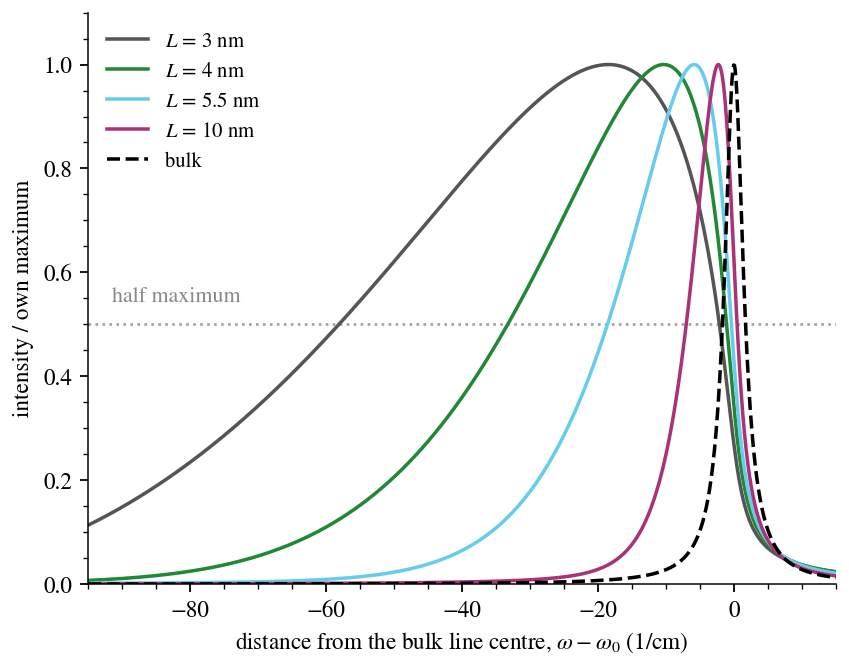

The curves are Raman lines from a phonon-confinement model of silicon-like spheres of size $L$. Suppose you determine $L$ from the peak position alone, and your spectrometer's calibration is off by 1 cm⁻¹. Roughly what average size error follows, first between 3 and 4 nm, then between 5.5 and 10 nm?

A. 0.1 nm in both ranges  
B. 1 nm in both ranges  
C. 0.1 nm, then 1 nm  
D. 1 nm, then 0.1 nm

**Answer: C.** Divide each size step by the distance between its two maxima. Dark grey to green gives 1 nm over about 8 cm⁻¹; light blue to magenta gives 4.5 nm over less than 4 cm⁻¹. The same offset is nearly negligible for the smallest crystals and serious for the larger ones. Smaller crystals admit phonons of larger wavevector, and the phonon branch, flat at zero wavevector, falls ever more steeply as they begin to contribute.

- **A fails** because the light blue and magenta maxima would have to lie about 45 cm⁻¹ apart.
- **B fails** because the dark grey and green maxima would have to lie only 1 cm⁻¹ apart.
- **D fails** in both ranges: it reverses the crowding of the maxima towards the bulk line as $L$ grows.

Run time: the run behind this needed 0.02 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
